# How many ground states does the shell keep?

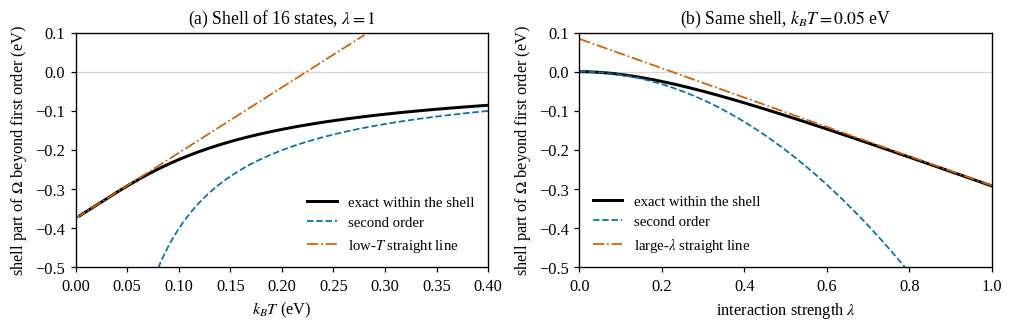

Hi Leilani,

For the low-temperature entropy of the shell, use $k_B\ln 3$: three states remain degenerate at the bottom once the interaction is on. That number isn't plotted, but you can get it from the orange line in panel (a).

The shell is two orbitals with two spins each, so 16 occupation patterns. With the chemical potential on the shell level, all 16 have equal weight without interaction. The interaction, diagonalized within the shell, splits them. When $k_BT$ is small, only the lowest $g$ states count, and the plotted part of the grand potential $\Omega$ becomes

$$y \approx E_0 + k_BT\,\ln\frac{16}{g},$$

where $E_0$ is the lowest energy measured from the average of the 16. The slope therefore counts states.

Take the depth at which the orange line starts on the left axis and divide it by the $k_BT$ at which the line crosses zero. You should find a slope of about 1.7, so $g \approx 16/e^{1.7} \approx 2.9$. Since $g$ is an integer, it must be 3. Two states would need a slope of $\ln 8 \approx 2.08$, and four would need $\ln 4 \approx 1.39$. Both are too far off to be a reading error.

Panel (b) gives an independent reading at fixed temperature. Follow its orange line to the left edge and divide the height there by 0.05 eV. You get the same logarithm, even though the black curve goes to zero at that edge.

Don't try this with the blue curve. Second order knows only the variance of the 16 energies, not how many states share the lowest one.

The slope gives the number but not the identity of the states. In this model they are a spin triplet, one electron in each orbital, favoured by exchange. The parameters are chosen ones, so the 3 belongs to this model and not to a particular material.

Best,
Tomasz